Negative U for hydrogen in SiO₂: how can H⁺ become H⁻ without stopping at H⁰?

I describe interstitial hydrogen in an SiO₂ film as a centre holding n = 0, 1 or 2 electrons, that is H⁺, H⁰ or H⁻. One coordinate x measures the displacement of the hydrogen and its surroundings from the H⁺ equilibrium. My model energy is

E(n, x) = nε + ½cx² − λxn + U·[n = 2]

where the bracket is 1 for n = 2 and 0 otherwise. The repulsion U is positive, so I expected the electrons to arrive one at a time. When do they arrive in pairs instead? How sharp is the change as the Fermi level moves, how much paramagnetic H⁰ is left, and what does this mean for a film under bias?

ANSWER

Relaxation replaces U by Ueff = U − λ²/c. If Ueff is negative, the stable occupation jumps from 0 to 2 when the Fermi level passes the mean of the two one-electron levels. For |Ueff| ≫ kT the thermal width of the jump is kT/2, and the fraction of H⁰ stays below exp(−|Ueff|/2kT) at every Fermi level. The seven problems below derive this and then apply it to a biased film.

Conventions: c > 0 is the stiffness, λ the coupling of one electron to x, and ε the energy of the first electron at x = 0. The electron reservoir has Fermi level μ, k is Boltzmann's constant, and q > 0 is the elementary charge. Each hydrogen stays at its site, has one non-degenerate orbital, and does not interact with other hydrogens. Its two electrons in H⁻ form a spin singlet.

PROBLEM 1. The effective repulsion

Find the relaxed energy of each charge state and the energy of the reaction 2H⁰ → H⁺ + H⁻ between distant sites. Compare it with the same combination of energies at a frozen x.

Solution. Setting ∂E/∂x = cx − λn to zero gives the equilibrium position xₙ = nλ/c. Completing the square,

E(n, x) = ½c(x − nλ/c)² + Eₙ
Eₙ = nε − n²λ²/(2c) + U·[n = 2]

so that

E₀ = 0
E₁ = ε − λ²/(2c)
E₂ = 2ε − 2λ²/c + U

The relaxation energy grows as n². The second electron doubles the displacement and quadruples the energy gained. The reaction energy is

Ueff = E₀ + E₂ − 2E₁ = U − 2λ²/c + λ²/c = U − λ²/c

At a frozen x, the terms in ε, c and λ cancel in the same combination:

E(0, x) + E(2, x) − 2E(1, x) = U

The electrons therefore repel each other at every fixed geometry. The attraction comes from letting each charge state find its own geometry, and it wins when λ²/c > U.

PROBLEM 2. The stable charge state at zero temperature

Which n is stable at a given μ?

Solution. With a reservoir present, the stable state minimises Ωₙ = Eₙ − nμ. The two one-electron levels are

ε₁ = E₁ − E₀ = ε − λ²/(2c)
ε₂ = E₂ − E₁ = ε₁ + Ueff

and their mean is

M = (ε₁ + ε₂)/2 = E₂/2 = ε − λ²/c + U/2

In terms of M,

Ω₀ = 0
Ω₁ = M − μ − Ueff/2
Ω₂ = 2(M − μ)

Hence

Ω₁ − (Ω₀ + Ω₂)/2 = −Ueff/2

For Ueff < 0 the right-hand side is positive. Then Ω₁ lies above the average of Ω₀ and Ω₂, and so above the lower of the two. The singly occupied state is not the ground state at any μ. What remains is the comparison of Ω₀ with Ω₂: n = 0 for μ < M and n = 2 for μ > M.

For Ueff > 0 the order of the levels is ε₁ < ε₂. In the window ε₁ < μ < ε₂ both Ω₁ < Ω₀ and Ω₁ < Ω₂ hold, and H⁰ is stable there. A negative Ueff inverts the two levels and closes this window.

PROBLEM 3. Thermal weights

Find the probabilities P₀, P₁ and P₂ at temperature T, including the thermal motion along x.

Solution. The grand-canonical weight of charge state n, with x treated classically, is

Wₙ = gₙ ∫ exp{−[E(n, x) − nμ]/kT} dx

with x running from −∞ to ∞. The spin degeneracies are g₀ = 1, g₁ = 2 and g₂ = 1. With the completed square of Problem 1 the integral is Gaussian:

Wₙ = gₙ √(2πkT/c) exp(−Ωₙ/kT)

The square root is the same for all n and cancels from the probabilities. If x is quantised, the square root is replaced by an oscillator partition function. It cancels as well, because the three parabolas share one stiffness and, by premise, one mass.

Define

y = (μ − M)/kT
s = exp(Ueff/2kT)

The energies of Problem 2 then give weights in the ratio

W₀ : W₁ : W₂ = 1 : 2s eʸ : e²ʸ

Dividing all three by 2eʸ makes their sum cosh y + s, so

P₀ = ½e⁻ʸ/(cosh y + s)
P₁ = s/(cosh y + s)
P₂ = ½eʸ/(cosh y + s)

For Ueff < 0 the parameter s lies between 0 and 1.

PROBLEM 4. The step and its width

Find the mean occupation ⟨n⟩ as a function of μ, and show that for |Ueff| ≫ kT it is a Fermi step of width kT/2.

Solution. Since P₀ + P₁ + P₂ = 1,

⟨n⟩ = P₁ + 2P₂ = 1 + P₂ − P₀ = 1 + sinh y/(cosh y + s)

At μ = M this equals 1 for every s. For |Ueff| ≫ kT with Ueff < 0, s tends to 0 and

⟨n⟩ → 1 + tanh y = 2/(1 + e⁻²ʸ) = 2/{1 + exp[−(μ − M)/(kT/2)]}

This is twice a Fermi function in which kT/2 stands in place of kT. The halved width reflects P₂/P₀ = e²ʸ: moving μ by δ changes the balance of the two surviving states by 2δ, because they differ by two electrons.

The error of the limiting form follows from

tanh y − sinh y/(cosh y + s) = s tanh y/(cosh y + s)

In magnitude, the right-hand side is at most s|sinh y|/cosh² y. Because cosh² y = 1 + sinh² y ≥ 2|sinh y|, the error in ⟨n⟩ is at most s/2 at every μ.

A directly readable width is the interval of μ in which ⟨n⟩ rises from 1/5 to 9/5, one tenth to nine tenths of the full change. In the limiting form the upper end requires e²ʸ = 9, or y = ln 3, and the lower end is y = −ln 3. The interval is therefore

Δμ = 2kT ln 3

An ordinary Fermi function of width kT needs 4kT ln 3 for the same tenths.

The Fermi level μ, measured from M in units of kT, is the horizontal axis of the figure, which shows ⟨n⟩ for Ueff fixed at −8kT, 0 and 8kT. For the negative value both electrons arrive in one steep step at μ = M. For the positive value they arrive in two separate steps, with a plateau at ⟨n⟩ = 1 where H⁰ is stable.

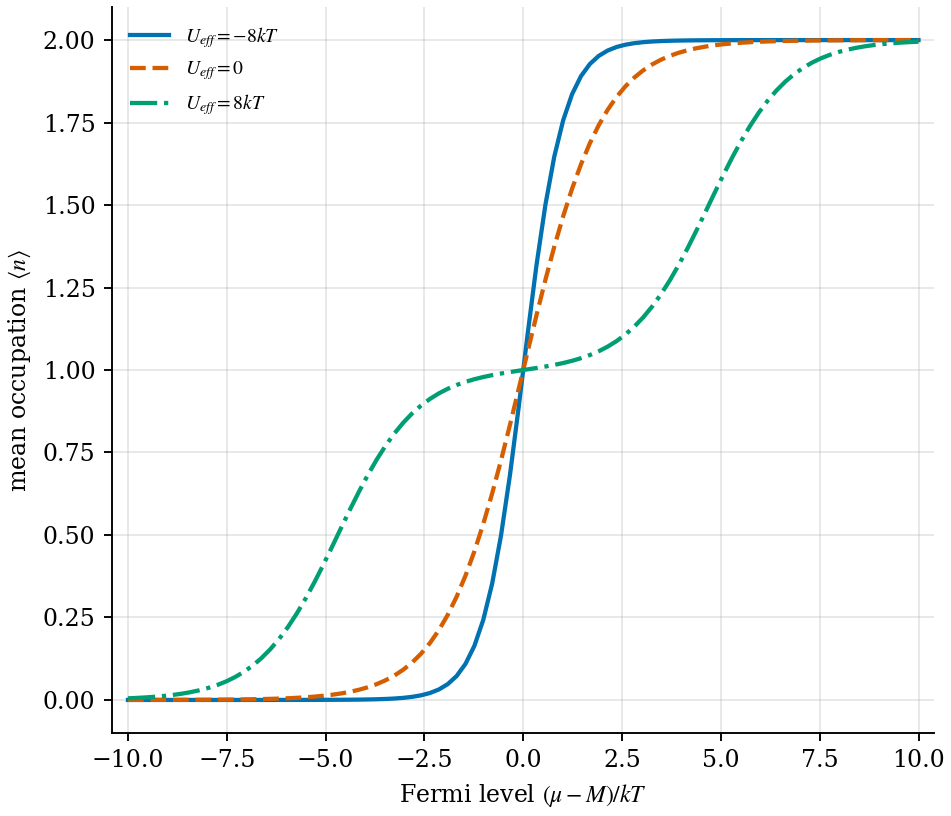

PROBLEM 5. The ceiling on the paramagnetic fraction

H⁺ and H⁻ have no unpaired electron, so P₁ is the paramagnetic fraction. Find its largest value over all μ.

Solution. The probabilities of Problem 3 obey a law of mass action in which μ has dropped out:

P₁²/(P₀P₂) = 4s² = 4 exp(Ueff/kT)

Thus P₁ = 2s√(P₀P₂). A geometric mean does not exceed the arithmetic mean, so

P₁ ≤ s(P₀ + P₂) = s(1 − P₁)

and therefore

P₁ ≤ s/(1 + s)

Equality requires P₀ = P₂, which occurs at μ = M. For Ueff < 0 the maximum is

P₁,max = 1/[1 + exp(|Ueff|/2kT)] < exp(−|Ueff|/2kT)

The exponent contains half of |Ueff| because the reaction H⁺ + H⁻ → 2H⁰ costs |Ueff| and yields two paramagnetic centres. The prefactor is 1 because the two spin states of H⁰ offset the two charge states that compete with it at μ = M.

PROBLEM 6. Hydrogen in a biased SiO₂ film

A film of thickness d = 12 nm lies between an electrode at z = 0 and a positive gate at z = d. The field has the uniform magnitude F = 0.1 V/nm, and T = 300 K. The hydrogen exchanges electrons with the electrode at z = 0 and is in equilibrium with it. Energies are counted from that electrode's Fermi level, so μ = 0. The hydrogen parameters are assumed model values:

c = 10 eV/Å²
λ = 5 eV/Å
U = 2 eV
ε = 2 eV at z = 0

The quantities c, λ and U are taken as independent of z and F. Where does H⁺ give way to H⁻, over what distance, and how large is the H⁰ fraction there?

Solution. The relaxed displacements are 0.50 Å for H⁰ and 1.0 Å for H⁻. The relaxation term is λ²/c = 2.5 eV, which exceeds U, and

Ueff = −0.50 eV

At z = 0 the one-electron levels and their mean are

ε₁ = 0.75 eV
ε₂ = 0.25 eV
M(0) = 0.50 eV

The level for adding the second electron lies below the level for adding the first, which is the inverted order of Problem 2.

The electric potential rises towards the gate as Fz. An electron at depth z has its energy lowered by qFz, so ε is replaced by ε − qFz, and

M(z) = M(0) − qFz

The energy of the proton core in this potential is the same for all three charge states and cancels from their probabilities. With μ = 0,

y(z) = [qFz − M(0)]/kT

Near the electrode y is negative and H⁺ is the stable state. Near the gate y is positive and H⁻ is stable. The changeover lies at

z₀ = M(0)/(qF) = 5.0 nm

The interval Δμ of Problem 4 becomes a length after division by qF:

Δz = 2kT ln 3/(qF) = 0.568 nm

Within this distance ⟨n⟩ climbs from 1/5 to 9/5. The limiting form used here is justified by s = 6.31 × 10⁻⁵, since the error in ⟨n⟩ is at most s/2.

The H⁰ fraction peaks at z₀, where Problem 5 gives

P₁,max = 6.31 × 10⁻⁵

At 600 K the exponent Ueff/2kT is halved, which replaces s by √s. The peak fraction in the model then becomes 0.00788, while z₀ stays where it was because M(0) and F do not contain T.

PROBLEM 7. What the whole film contains

The film of Problem 6 holds a uniform hydrogen concentration N = 10¹⁷ cm⁻³ at 300 K. The field is still taken as uniform, so the charge of the hydrogen is not fed back into F. Find the number of H⁰ per area and the net hydrogen charge per area.

Solution. From y(z) follows dz = (kT/qF) dy. The H⁰ count per area is

N₁ = N ∫ P₁ dz = N (kT/qF) ∫ s/(cosh y + s) dy

Let the limits of y first run from −∞ to ∞. The substitution t = tanh(y/2) has

cosh y = (1 + t²)/(1 − t²)
dy = 2dt/(1 − t²)

and turns the integral into

J = ∫ 2s dt/[(1 + s) + (1 − s)t²], with t from −1 to 1

  = [4s/√(1 − s²)] arctan √[(1 − s)/(1 + s)]

The arctangent equals ½ arccos s by the half-angle formula, so for 0 < s < 1

J = 2s arccos s/√(1 − s²)

and J → πs for s → 0. Since P₁ < 2s e^(−|y|), the parts of the integral outside the film add up to less than 2s[e^(−|y(0)|) + e^(−y(d))]. Relative to J these tails are below one part in a million here, and they are dropped. The result is

N₁ = N (kT/qF) J = 5.13 × 10⁵ cm⁻²

The charge of a centre is q(1 − ⟨n⟩) = −q sinh y/(cosh y + s). Its integral is a logarithm, because sinh y is the derivative of cosh y + s:

Q/q = −N (kT/qF) ln{[cosh y(d) + s]/[cosh y(0) + s]}

    = −2.00 × 10¹⁰ cm⁻²

When both ends of the film are many kT from the changeover, cosh y may be replaced by ½e^|y| and s dropped. The logarithm then becomes y(d) − |y(0)|, and

Q/q = −N(d − 2z₀)

This is the charge of a layer of H⁺ of thickness z₀ next to a layer of H⁻ of thickness d − z₀. The layers partly cancel, and the thicker H⁻ layer sets the negative sign.

Of all the hydrogen in the model film, the fraction N₁/(Nd) = 4.27 × 10⁻⁶ is paramagnetic. The remainder is H⁺ on the electrode side of z₀ and H⁻ on the gate side, apart from the mixed region around z₀.